# Choosing a basis set for the torque on H₂

A static field of 0.01 a.u. turns a hydrogen molecule towards itself by pulling the electrons off centre. You need this torque with the field at 60° to the molecular axis, with a basis-set error of at most 20%. Three basis sets are on offer: 7s, 7s1p and 7s3p1d, named by the shells on each atom. Choose the smallest that will do.

Follow the mean position of one electron in panel (a) as the field swings from along the molecule to across it. The paths are the linear response from full configuration interaction, with the protons clamped 1.4 bohr apart.

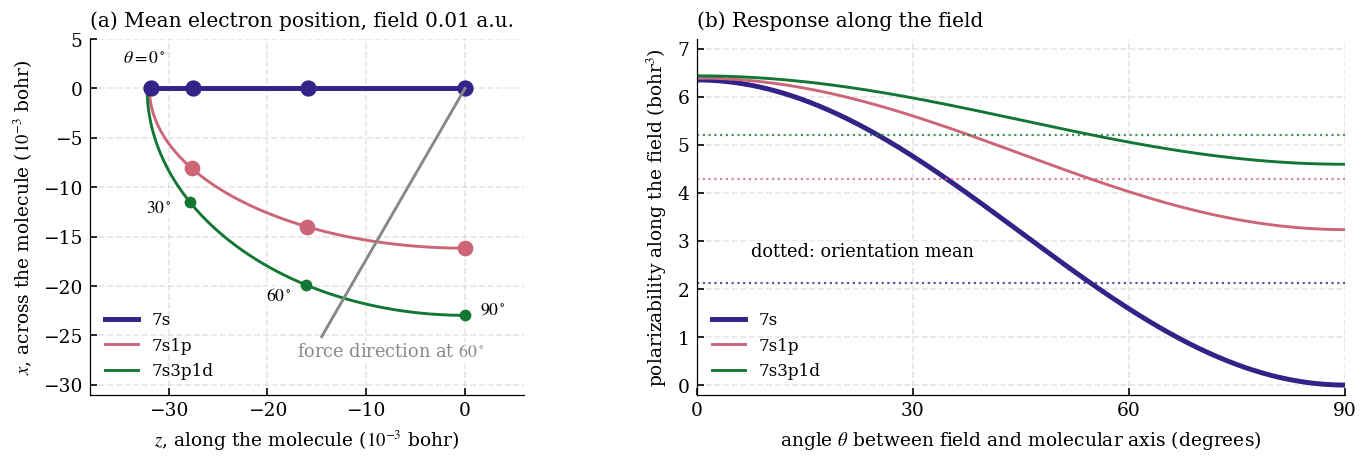

**From picture to torque.** The force on the electron points along the grey line when the field is at 60°. An electron displaced exactly along that line would feel no torque about the centre. The lever arm is therefore the perpendicular distance from the 60° marker to the line:

$$d=\big|\,z\sin60^\circ-x\cos60^\circ\,\big|$$

The field strength is the same for all three sets, so an error in $d$ is an equal relative error in the torque.

**The target.** A larger basis, aug-cc-pVQZ, gives polarizabilities $\alpha_{zz}=6.39$ along and $\alpha_{xx}=4.58$ bohr³ across the molecule. In the figure's units of $10^{-3}$ bohr, each electron then has

$$d=5\,(6.39-4.58)\sin60^\circ\cos60^\circ=3.9$$

The allowed window is 3.1 to 4.7.

**The test.** Read the coordinates of the three 60° markers and insert them. (The dark blue one is the second from the right.)

| basis | $d$ ($10^{-3}$ bohr) | verdict |
|---|---:|---|
| 7s | about 14 | fails |
| 7s1p | about 7 | fails |
| 7s3p1d | about 4 | passes |

**Choice: 7s3p1d.** It lies about 0.7 below the upper limit. Misreading both coordinates by 0.3 shifts $d$ by at most 0.4, so the choice survives the reading error.

**Why the smaller sets pull too hard.** The three markers have almost the same $z$; what separates them is how far the electron has gone sideways. Functions in 7s are all symmetric about the molecular axis, so their electron can only slide along it. The p shell of 7s1p permits a sideways shift, but its Gaussian exponent, 0.3 bohr⁻², makes it too compact. A single, more diffuse shell of exponent 0.15 bohr⁻² would raise $\alpha_{xx}$ from 3.23 to 4.48 bohr³. A missing sideways response leaves the electron further from the force line and makes the torque too large.

**A check that would miss this.** In panel (b), compare the salmon and green curves at 30°. They differ by less than a tenth, so 7s1p would pass a 20% test there. Yet its relative torque error is the same at 30° as at 60°. The response along the field contains $\alpha_{xx}$ with weight $\sin^2 30^\circ=1/4$, whereas the torque depends on the difference $\alpha_{zz}-\alpha_{xx}$. With $\alpha_{zz}$ correct, a 20% tolerance on that difference allows only $0.2\times1.81/4.58\approx8\%$ on $\alpha_{xx}$.